Response of an adsorbate resonance to changes in the level and the substrate

1. Model and question

An adsorbate orbital |a⟩ of energy ε_a couples through matrix elements V_ak to substrate states |k⟩ of energies ε_k.

Premises:
• The states |a⟩ and |k⟩ are orthonormal.
• The Hamiltonian H is a one-electron operator, so ε_a does not depend on the occupation of the orbital.
• The temperature is zero. The substrate is a reservoir that holds the Fermi level at E_F = 0 under every change.
• Densities of states and occupations count one spin orbital.
• The substrate has two bands. A flat, wide sp band couples with strength Δ₀. A semi-elliptic d band has centre ε_d, half-width W and total coupling V, where V² is the sum of |V_ak|² over the d states.

The model stands for an O 2p orbital on a transition-metal surface. Its five parameters are assumed, and every number below belongs to the model, not to the material:

ε_a = −5 eV, ε_d = −1.5 eV, W = 3 eV, V = 2 eV, Δ₀ = 0.5 eV.

Question. Each parameter in turn is raised by 0.2 eV, with the other four fixed. Find the sign and size of the change in
• the energy E_b of the bonding peak below the d band,
• the full width Γ of that peak at half maximum,
• the empty fraction h of the orbital, which is its spectral weight above E_F.

2. Projected density of states

Let G(z) = (z − H)⁻¹. Its matrix elements obey

(z − ε_a) G_aa − Σ_k V_ak G_ka = 1,
(z − ε_k) G_ka − V_ak* G_aa = 0.

Eliminating G_ka gives

G_aa = 1/[z − ε_a − σ(z)], σ(z) = Σ_k |V_ak|²/(z − ε_k).

Put z = E + i0 and use 1/(u + i0) = P(1/u) − iπδ(u), with P the principal value. Then σ = Λ − iΔ, where

Δ(E) = π Σ_k |V_ak|² δ(E − ε_k),
Λ(E) = (1/π) P∫ Δ(E′)/(E − E′) dE′. (1)

Equation (1) fixes the sign convention of the Hilbert transform. The density of states projected on |a⟩ is ρ_a = −(1/π) Im G_aa, which is the Newns–Anderson result:

ρ_a(E) = (1/π) Δ(E)/[y(E)² + Δ(E)²], y(E) = E − ε_a − Λ(E). (2)

By completeness ρ_a integrates to 1. The empty fraction is

h = ∫₀^∞ ρ_a(E) dE. (3)

Flat band. Take Δ = Δ₀ for |E| < L. Equation (1) gives Λ = (Δ₀/π) ln|(E + L)/(E − L)|, which vanishes at fixed E as L → ∞. In this limit, and with V = 0,

ρ_a = (1/π) Δ₀/[(E − ε_a)² + Δ₀²].

This is a Lorentzian of half-width Δ₀ centred on ε_a. Its empty fraction is h = 1/2 + (1/π) arctan(ε_a/Δ₀) = 0.0317.

The d band. Put x = (E − ε_d)/W and g = 2V²/W. The semi-elliptic coupling function and its transform are

|x| ≤ 1: Δ_d = g√(1 − x²), Λ = gx,
|x| > 1: Δ_d = 0, Λ = g[x − sgn(x)√(x² − 1)]. (4)

The prefactor g follows from ∫Δ_d dE = πV². With both bands present, Δ = Δ₀ + Δ_d and Λ is given by (4). Λ is negative below the band centre and positive above it.

3. The reference state

Position of the peak. Define the separation D = ε_d − ε_a. Here D = 3.50 eV and g = 2.67 eV, so D > W > g.

Below the d band Δ equals the constant Δ₀. By (2), ρ_a peaks where y = 0, with height 1/(πΔ₀). In this region Λ falls with E, so y rises from −∞ to the value D − W + g at the band edge. That value is positive, so there is one zero.

Write the zero as E_b = ε_a − b, where b = −Λ(E_b) is the bonding shift. Inserting x = −(D + b)/W in (4) and removing the square root gives

(1 − W²/4V²) b² + Db − V² = 0.

The root with 0 < b < g is

b = 2V²/(D + S), S = √(D² + 4V² − W²). (5)

Thus S = 4.39 eV, b = 1.01 eV and E_b = −6.01 eV.

Weight of the peak. Near E_b, y ≈ (E − E_b)/Z with Z = 1/[1 − Λ′(E_b)]. As Δ₀ → 0 the peak becomes Zδ(E − E_b). Hence Z is the adsorbate share of the bonding state and 1 − Z is its d share.

Differentiating y(E_b) = 0 gives the rule for the position:

dE_b = Z (dε_a + dΛ), (6)

where dΛ is the change of Λ at fixed energy E_b. So Z = ∂E_b/∂ε_a, and (5) gives

Z = 1 − b/S = 1 − 2V²/[S(D + S)] = 0.769. (7)

Width of the peak. The half-maximum points satisfy y = ±Δ₀. They are the peak positions that the levels ε_a ± Δ₀ would have. Both lie below the d band if D − Δ₀ + g > W, which holds in the reference state and after each change. With b regarded as a function of D,

Γ = 2Δ₀ − b(D − Δ₀) + b(D + Δ₀). (8)

To first order in Δ₀,

Γ ≈ 2ZΔ₀. (9)

The sp band therefore broadens the bonding state in proportion to its adsorbate share. Equation (8) gives 0.767 eV and (9) gives 0.769 eV.

Empty fraction. Integration of (3) gives h = 0.0819. Coupling to the d band has raised h above its flat-band value.

4. Rules for the empty fraction

Differentiate (2) at fixed E:

dρ_a = A (dε_a + dΛ) + B dΔ, (10)

A = 2Δy/[π(y² + Δ²)²], B = (y² − Δ²)/[π(y² + Δ²)²].

At the Fermi level y = 3.67 eV and Δ = 2.81 eV, so y > Δ there. Above E_F, y keeps rising: inside the band y = D + (W − g)x with W > g, and beyond the band Λ falls. Δ does not rise, because E_F lies above the band centre. Hence A > 0 and B > 0 throughout the range of (3).

Sign rule. Raising ε_a empties the orbital. So does raising Λ or Δ at energies above E_F.

Shift rule. Raising ε_a and ε_d together by dε moves ρ_a rigidly, since the flat band has no energy scale of position. A weight ρ_a(0) dε crosses the Fermi level, so

∂h/∂ε_a + ∂h/∂ε_d = ρ_a(0) = 0.0419 eV⁻¹. (11)

Scale rule. Multiplying all five parameters by one factor stretches the spectrum about E_F = 0 and leaves h unchanged. Euler's theorem on homogeneous functions gives

ε_a ∂h/∂ε_a + ε_d ∂h/∂ε_d + V ∂h/∂V + W ∂h/∂W + Δ₀ ∂h/∂Δ₀ = 0. (12)

5. Predictions by reasoning

All slopes are taken in the reference state. Width slopes follow from (7) and (9). Integrals over E run from 0 to ∞.

Change 1: the level ε_a is raised.

Position. Λ(E) is unchanged. By (6) the peak rises, but by less than the level does, since Z < 1:

∂E_b/∂ε_a = Z = 0.769.

Width. The level approaches the d band, and the bonding state gains d share. The peak narrows:

∂Γ/∂ε_a ≈ −4Δ₀V²/S³ = −0.0947.

Empty fraction. By the sign rule h grows:

∂h/∂ε_a = ∫A dE = 0.0265 eV⁻¹.

Change 2: the d coupling V is raised.

Position. Λ is proportional to V², so dΛ = −2b dV/V at E_b. The peak falls:

∂E_b/∂V = −2Zb/V = −0.780.

Width. Define κ = (2S + D)/[S²(S + D)]. Then

∂Γ/∂V ≈ −2Δ₀(1 − Z)(2/V − 4Vκ) = −0.0817.

The last bracket is positive because D > W implies S² > 4V². Stronger coupling thus narrows the peak. The d band has no states at E_b to broaden it, and the mixing lowers the share Z that couples to the sp band.

Empty fraction. Above E_F both Λ and Δ_d grow in proportion to V², and both empty the orbital:

∂h/∂V = (2/V) ∫(AΛ + BΔ_d) dE = 0.0656 eV⁻¹.

Change 3: the sp coupling Δ₀ is raised.

Position. A flat band adds nothing to Λ, so the peak stays where it is. Its height 1/(πΔ₀) falls.

Width. By (9) the peak broadens:

∂Γ/∂Δ₀ ≈ 2Z = 1.54.

Empty fraction. Δ rises at every energy, so h grows:

∂h/∂Δ₀ = ∫B dE = 0.0704 eV⁻¹.

Change 4: the band centre ε_d is raised.

Position. The band recedes from the level and pushes it down less, so the peak rises. A common shift of ε_a and ε_d moves E_b by the same amount, so the two slopes add to 1:

∂E_b/∂ε_d = 1 − Z = 0.231.

Width. Γ depends on ε_a and ε_d through their difference D. The slope is that of change 1 with the sign reversed, and the peak broadens:

∂Γ/∂ε_d ≈ 4Δ₀V²/S³ = 0.0947.

Empty fraction. Two effects compete in the empty part of the band. Δ_d rises, which empties the orbital, and Λ = gx falls, which fills it. The shift rule (11) decides:

∂h/∂ε_d = ρ_a(0) − ∂h/∂ε_a = 0.0154 eV⁻¹.

The slope is positive, so the orbital empties.

Change 5: the half-width W is raised at fixed V.

Position. By (1), −Λ(E_b) is V² times the band average of 1/(E′ − E_b). This function is convex in E′, so spreading the band about its centre raises the average. The peak falls:

∂E_b/∂W = −bW/[S(D + S)] = −0.0879.

Width. The lower band edge approaches the level. S decreases, and by (7) so does Z. The peak narrows:

∂Γ/∂W ≈ −2Δ₀(1 − Z)Wκ = −0.0561.

Empty fraction. Again two effects compete. The upper edge advances and raises Δ near that edge, which empties the orbital. In the empty part of the band Λ = 2V²(E − ε_d)/W² falls, which fills it. The scale rule (12), with the four slopes already found, decides:

W ∂h/∂W = |ε_a| ∂h/∂ε_a + |ε_d| ∂h/∂ε_d − V ∂h/∂V − Δ₀ ∂h/∂Δ₀
= 0.1325 + 0.0231 − 0.1312 − 0.0352.

Hence ∂h/∂W = −0.00360 eV⁻¹. The orbital fills, and this slope is the smallest of the five in magnitude.

6. Calculation for the finite changes

The prediction is each slope times the step of 0.2 eV. The calculation evaluates (5), (8) and (3) with the changed parameter and subtracts the reference value.

Change of the peak position E_b, in meV:

Raised | Predicted | Calculated
ε_a | 153.8 | 151.8
V | -156.0 | -158.4
Δ₀ | 0 | 0
ε_d | 46.2 | 44.4
W | -17.6 | -18.8

Change of the full width Γ, in meV:

Raised | Predicted | Calculated
ε_a | -18.9 | -20.3
V | -16.3 | -15.0
Δ₀ | 307.5 | 303.7
ε_d | 18.9 | 18.2
W | -11.2 | -12.7

Change of the empty fraction h, in percentage points:

Raised | Predicted | Calculated
ε_a | 0.530 | 0.558
V | 1.312 | 1.416
Δ₀ | 1.408 | 1.381
ε_d | 0.308 | 0.286
W | -0.072 | -0.074

Every predicted sign agrees with the calculation. The largest deviation of a prediction is 11 % of the calculated change.

7. Consequences

Charge. Treat the 2p shell as six independent spin orbitals with these same parameters. It then holds 6(1 − h) = 5.51 electrons. Change 2 transfers 0.085 electron from the shell to the metal, and change 5 transfers 0.0044 electron the other way.

Width. The two couplings act on Γ in opposite directions. Raising Δ₀ adds coupling to states at the energy of the peak and broadens it. Raising V adds coupling to states that lie above the peak and narrows it.

Peak shift and charge transfer. Raising V and raising W both lower the peak, yet the first empties the orbital and the second fills it. Raising Δ₀ empties the orbital without moving the peak. The direction of the peak shift therefore does not fix the direction of charge transfer: E_b is set by ε_a and by Λ at the peak, while h is set by ε_a and by Λ and Δ above the Fermi level.

The bonding peak moves to lower energy at constant height when V is raised by 0.2 eV, but it stays at −6.01 eV and becomes lower and broader when Δ₀ is raised by the same step. The curves show ρ_a(E) from (2) on a logarithmic scale, with the other parameters at their reference values and the Lorentzian for V = 0 for comparison. Above E_F both changes lift ρ_a over the reference curve, so both empty the orbital.

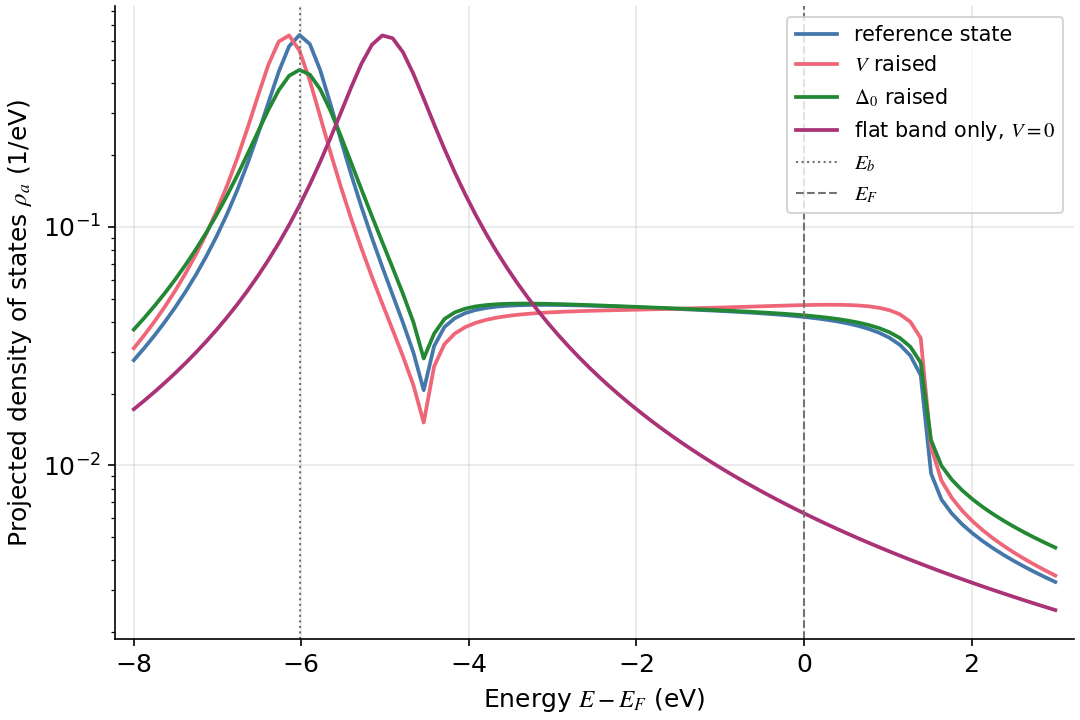

